# Equilibrium concentration of oxygen dimers in silicon

## Statement

Let oxygen atoms occupy the bond sites of a silicon crystal, and let two oxygen atoms on neighbouring bonds be bound by an energy $E_b$. In the dilute limit, the equilibrium concentrations of isolated oxygen, $[\mathrm{O_i}]$, and of isolated dimers, $[\mathrm{O_{2i}}]$, obey

$$[\mathrm{O_{2i}}]=K\,[\mathrm{O_i}]^2,\qquad K=\frac{3g}{2N_{\mathrm{Si}}}\,\exp\!\left(\frac{E_b}{k_BT}\right).$$

With the internal factor $g=1$ this becomes

$$[\mathrm{O_{2i}}]=\frac{3}{2N_{\mathrm{Si}}}\,[\mathrm{O_i}]^2\exp\!\left(\frac{E_b}{k_BT}\right).$$

If monomers and dimers together hold a fixed oxygen concentration $C=[\mathrm{O_i}]+2[\mathrm{O_{2i}}]$, then

$$[\mathrm{O_i}]=\frac{2C}{1+\sqrt{1+8KC}},\qquad [\mathrm{O_{2i}}]=K[\mathrm{O_i}]^2 .$$

**Symbols and conventions**

- $N_{\mathrm{Si}}$ is the number of silicon atoms per volume, $T$ the absolute temperature and $k_B$ the Boltzmann constant.
- $E_b>0$ means attraction: the potential minimum of a pair lies $E_b$ below twice that of an isolated oxygen atom, each measured relative to the oxygen-free crystal.
- Two bonds are neighbours if they share a silicon atom.
- A monomer is an oxygen atom whose neighbouring bonds are all empty. A dimer is a pair of oxygen atoms on neighbouring bonds, with every other bond next to either of them empty.
- $[\mathrm{O_{2i}}]$ counts dimers, so the oxygen they hold is $2[\mathrm{O_{2i}}]$.

## Premises

1. The silicon atoms form the diamond network. Each atom has four bonds, and each bond joins two atoms. The crystal is large and periodic, so that all bonds are equivalent by symmetry, and so are all pairs of neighbouring bonds.
2. A bond holds at most one oxygen atom. Oxygen atoms are identical, so a configuration is specified by the set of occupied bonds.
3. Oxygen atoms interact if they belong to the same cluster, meaning that they are linked by a chain of neighbouring occupied bonds. The statistical weight of a configuration is the product of the weights of its clusters.
4. The dissolved oxygen is in equilibrium over these configurations. No separate oxide phase is included.
5. The dilute limit means that the fraction $\theta$ of occupied bonds tends to zero.

Relative to the oxygen-free crystal, with energies measured from the potential minimum of isolated oxygen, a monomer has weight $q_1$ and a dimer has weight $q_2\exp(E_b/k_BT)$. The factors $q_1$ and $q_2$ sum over the internal states, including vibrations. Their combination

$$g=\frac{q_2}{q_1^2}$$

is the internal factor in the statement. Clusters of three or more atoms may have any non-negative weights.

## Proof

### Step 1: counting the sites

Each silicon atom has four bond ends, and each bond has two ends. The density of bond sites is therefore

$$\frac{4N_{\mathrm{Si}}}{2}=2N_{\mathrm{Si}} .$$

The four bonds of one atom form $\binom{4}{2}=6$ pairs. Two different bonds share at most one atom, since two atoms are joined by at most one bond. Summing over atoms thus counts each neighbouring pair once, and the density of pair sites is

$$6N_{\mathrm{Si}} .$$

The same number follows from the bonds. A bond has three neighbours at each end, hence six in total. Multiplying by the bond density counts each pair twice, so the density is $\tfrac12\cdot 6\cdot 2N_{\mathrm{Si}}=6N_{\mathrm{Si}}$.

### Step 2: probability of a monomer

Let $z$ be the fugacity of oxygen, $z=\exp(\mu/k_BT)$, with the chemical potential $\mu$ measured from the potential minimum of isolated oxygen. The grand partition function is

$$\Xi=\sum_{S} z^{|S|}\prod_{\text{clusters of }S}(\text{cluster weight}),$$

where $S$ runs over all sets of occupied bonds and $|S|$ is the number of oxygen atoms.

Choose one bond. For it to hold a monomer, it must be occupied and its six neighbours empty. The monomer then contributes the factor $zq_1$. The remaining oxygen atoms lie outside the group formed by the bond and its six neighbours. Their clusters and weights are the same as if the chosen bond were empty too.

The sum over the remaining atoms is therefore $\Xi A_1$, where $A_1$ is the equilibrium probability that all seven bonds of the group are empty. Division by $\Xi$ gives the probability of a monomer on the chosen bond:

$$p_1=zq_1A_1 .$$

### Step 3: probability of a dimer

Now choose a pair of neighbouring bonds. They touch three silicon atoms: the shared atom and two outer atoms. These atoms have $3\cdot4=12$ bond ends. The two chosen bonds each account for two of those ends. No bond joins the two outer atoms, because the diamond network consists of two sublattices, bonds connect opposite sublattices, and the outer atoms lie on the same one. The group of touched bonds therefore has $12-2=10$ members: the chosen pair and eight neighbours.

For the pair to be a dimer, both its bonds are occupied and the eight neighbours are empty. The argument of Step 2 applies again, with two oxygen atoms and the dimer weight:

$$p_2=z^2q_2\exp\!\left(\frac{E_b}{k_BT}\right)A_2 ,$$

where $A_2$ is the probability that all ten bonds of the group are empty.

### Step 4: eliminating the fugacity

Multiplying the probabilities by the site densities gives

$$[\mathrm{O_i}]=2N_{\mathrm{Si}}\,p_1,\qquad [\mathrm{O_{2i}}]=6N_{\mathrm{Si}}\,p_2 .$$

The fugacity cancels when the second concentration is divided by the square of the first:

$$\frac{[\mathrm{O_{2i}}]}{[\mathrm{O_i}]^2}
=\frac{6N_{\mathrm{Si}}}{(2N_{\mathrm{Si}})^2}\,
\frac{q_2}{q_1^2}\exp\!\left(\frac{E_b}{k_BT}\right)\frac{A_2}{A_1^2}
=K\,\frac{A_2}{A_1^2} .$$

The prefactor is $6/4=3/2$ divided by $N_{\mathrm{Si}}$. No dilute approximation has been made up to this point.

### Step 5: the dilute limit

Each bond is occupied with probability $\theta$. The probability that at least one bond of a group is occupied cannot exceed the sum of the individual probabilities. Hence

$$1-7\theta\le A_1\le1,\qquad 1-10\theta\le A_2\le1 .$$

For $\theta<1/10$, the ratio is bounded by

$$1-10\theta\;\le\;\frac{A_2}{A_1^2}\;\le\;\frac{1}{(1-7\theta)^2}.$$

Both bounds tend to one as $\theta\to0$. This proves $[\mathrm{O_{2i}}]=K[\mathrm{O_i}]^2$ in the dilute limit. The occupied fraction $\theta$ includes oxygen in larger clusters, so the law between monomers and dimers does not require larger clusters to be absent.

### Step 6: fixed oxygen content

Let the weights of clusters of three or more atoms now be zero. Oxygen conservation then reads

$$C=[\mathrm{O_i}]+2[\mathrm{O_{2i}}].$$

Write $x=[\mathrm{O_i}]$ and insert the dilute law:

$$2Kx^2+x-C=0 .$$

Since $K$ and $C$ are positive, the product of the two roots is negative, so one root is positive. It obeys

$$4Kx=-1+\sqrt{1+8KC},\qquad x=\frac{2C}{1+\sqrt{1+8KC}} .$$

The second equation follows from the first on multiplying both sides by $1+\sqrt{1+8KC}$, which turns the right side into $8KC$. This completes the proof of the statement.

## The internal factor

The factor $g$ contains everything internal to the defects apart from the difference in potential minima. Its form can be derived for classical harmonic vibrations about one minimum per configuration.

Let the crystal contain $n$ silicon atoms and be held at its surface, so that all its vibrational frequencies are positive. With zero, one and two oxygen atoms it has $3n$, $3n+3$ and $3n+6$ modes. A classical harmonic mode of angular frequency $\omega$ contributes $k_BT/(\hbar\omega)$ to the partition function. If $Z_0$, $Z_1$ and $Z_2$ are the three vibrational partition functions, then $q_1=Z_1/Z_0$ and $q_2=Z_2/Z_0$, so

$$g=\frac{Z_2Z_0}{Z_1^2}
=\frac{\left(\prod_j\omega_j^{(1)}\right)^2}{\prod_j\omega_j^{(0)}\,\prod_j\omega_j^{(2)}} .$$

The powers of $k_BT/\hbar$ cancel because $(3n+6)+3n=2(3n+3)$. In this limit $g$ depends on temperature only through any temperature dependence of the frequencies. For fixed frequencies the mean vibrational energies cancel by the same mode count, and

$$g=\exp\!\left(\frac{\Delta S_{\mathrm{vib}}}{k_B}\right),\qquad
\Delta S_{\mathrm{vib}}=S_2+S_0-2S_1 ,$$

where $S_0$, $S_1$ and $S_2$ are the vibrational entropies of the three crystals. Softer modes in the pair raise $g$ and favour dimers.

If an isolated oxygen atom has $\nu_1$ equivalent minima belonging to one bond, and a dimer has $\nu_2$ equivalent minima belonging to one pair of bonds, then $q_1$ is multiplied by $\nu_1$ and $q_2$ by $\nu_2$. The internal factor gains $\nu_2/\nu_1^2$. Such off-axis positions therefore enter $g$, while the site count $3/(2N_{\mathrm{Si}})$ stays the same.

## Consequences

**Random pairs.** For $E_b=0$ and $g=1$, the law gives

$$[\mathrm{O_{2i}}]=\frac{3}{2N_{\mathrm{Si}}}[\mathrm{O_i}]^2 .$$

These are the pairs that result from placing oxygen on the bonds without interaction. With $g=1$, binding multiplies this concentration by $\exp(E_b/k_BT)$ at fixed $[\mathrm{O_i}]$.

**Weak and strong pairing.** Expanding the solution of Step 6 for $KC\ll1$ gives $[\mathrm{O_i}]\to C$ and $[\mathrm{O_{2i}}]\to KC^2$. For $KC\gg1$ the monomer share $[\mathrm{O_i}]/C$ tends to zero and $[\mathrm{O_{2i}}]\to C/2$. At

$$C=\frac1K$$

the square root equals 3, hence $[\mathrm{O_i}]=C/2$. Half of the oxygen atoms are then in dimers. The strong-pairing case also requires $\theta\ll1$ and the absence of larger clusters, as assumed in Step 6.

Step 6 is illustrated by the shares of oxygen atoms in monomers, $[\mathrm{O_i}]/C$, and in dimers, $2[\mathrm{O_{2i}}]/C$, plotted against $KC$, the only parameter on which they depend. The curves cross at $KC=1$, where each share is one half, and the change from mostly monomers to mostly dimers extends over several decades of $KC$.

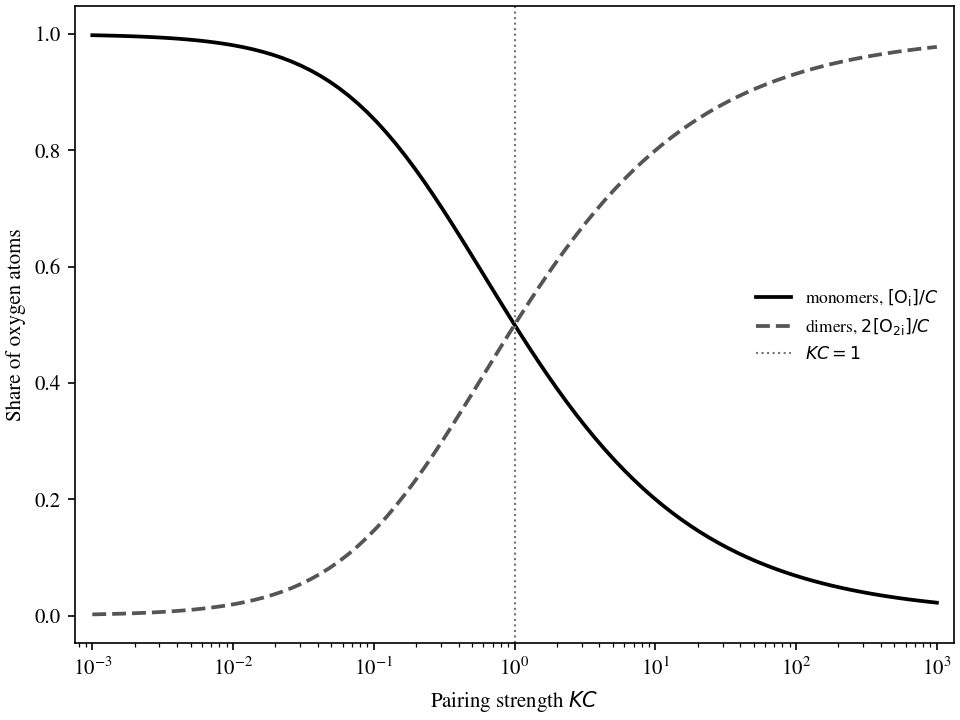

**Sensitivity at fixed oxygen content.** Differentiating $2Kx^2+x=C$ at constant $C$ gives

$$\frac{d\ln x}{d\ln K}=-\frac{2Kx}{1+4Kx}.$$

Since $[\mathrm{O_{2i}}]=Kx^2$, it follows that

$$\frac{d\ln[\mathrm{O_{2i}}]}{d\ln K}
=1-\frac{4Kx}{1+4Kx}
=\frac{1}{1+4Kx}
=\frac{1}{\sqrt{1+8KC}} .$$

This slope lies between zero and one: conservation of oxygen weakens the response of the dimers to a change in $K$. For constant $g$, $N_{\mathrm{Si}}$ and $E_b$,

$$\left(\frac{\partial\ln[\mathrm{O_{2i}}]}{\partial T}\right)_C
=-\frac{E_b}{k_BT^2\sqrt{1+8KC}} .$$

For $E_b>0$, heating therefore dissociates dimers.

## Check on a solvable network

The prefactor can be tested on a tree in which each interior atom has four bonds. Let $m$ occupied bonds at one atom have the interaction weight $y^{m(m-1)/2}$, with $y=\exp(E_b/k_BT)$ and $q_1=q_2=1$. This choice includes clusters of every size.

Let $r$ be the partition function of the branch beyond a bond when that bond is occupied, divided by its value when the bond is empty. The three further bonds at the next atom give

$$r=\frac{1+3zry+3(zr)^2y^3+(zr)^3y^6}{D},\qquad
D=1+3zr+3(zr)^2y+(zr)^3y^3 .$$

Deep inside the tree $r$ repeats from bond to bond. The two branches at a bond give

$$\theta=\frac{zr^2}{1+zr^2},\qquad p_1=\frac{z}{D^2(1+zr^2)} .$$

The total weight at an atom is

$$Z_a=1+4zr+6(zr)^2y+4(zr)^3y^3+(zr)^4y^6 ,$$

and the probability of a dimer on a given pair is $p_2=yz^2/(D^2Z_a)$.

For assumed values $z=$ 2 × 10⁻⁴ and $y=$ 5, the repeating solution has $r=$ 1.00242 and $\theta=$ 2.009 × 10⁻⁴. Per interior atom there are two bonds and six pairs, so the network gives $6p_2/(2p_1)^2=$ 7.50602. The dilute law gives $3y/2=$ 7.50000. The quotient of the two, 1.00080, lies between the bounds of Step 5, which are 0.997991 and 1.00282.

## Numerical illustration

Consider low-oxygen magnetic Czochralski silicon with a total dissolved oxygen concentration $C=$ 3 × 10¹⁷ cm$^{-3}$ at 450 °C, or $T=$ 723.15 K. The model crystal has the assumed atomic density $N_{\mathrm{Si}}=$ 5 × 10²² cm$^{-3}$, the assumed binding energy $E_b=$ 0.3 eV and the assumed internal factor $g=$ 1. All dissolved oxygen is taken to be in monomers and dimers.

The thermal energy is $k_BT=$ 0.06232 eV, and the binding factor is $\exp(E_b/k_BT)=$ 123. Hence

$K=$ 3.70 × 10⁻²¹ cm$^3$ and $KC=$ 0.00111.

The conservation formula then gives:

| Quantity | Model value |
|---|---|
| Monomers $[\mathrm{O_i}]$ | 2.9934 × 10¹⁷ cm$^{-3}$ |
| Dimers $[\mathrm{O_{2i}}]$ | 3.31 × 10¹⁴ cm$^{-3}$ |
| Share of oxygen atoms in dimers | 0.221 % |
| Dimers for $E_b=0$ at the same $[\mathrm{O_i}]$ | 2.69 × 10¹² cm$^{-3}$ |

The occupied fraction of bonds is $\theta=C/(2N_{\mathrm{Si}})=$ 3.00 × 10⁻⁶. Replacing $K$ by $KA_2/A_1^2$ in the conservation equation restores the terms dropped in the dilute limit. Because the logarithmic slope of $[\mathrm{O_{2i}}]$ with respect to $K$ lies between zero and one, the bounds of Step 5 also limit the relative change in the dimer concentration. Within this model it is at most 3.00 × 10⁻⁵ downward and 4.20 × 10⁻⁵ upward.

The equilibrium dimer concentration of the model is thus 3.31 × 10¹⁴ cm$^{-3}$.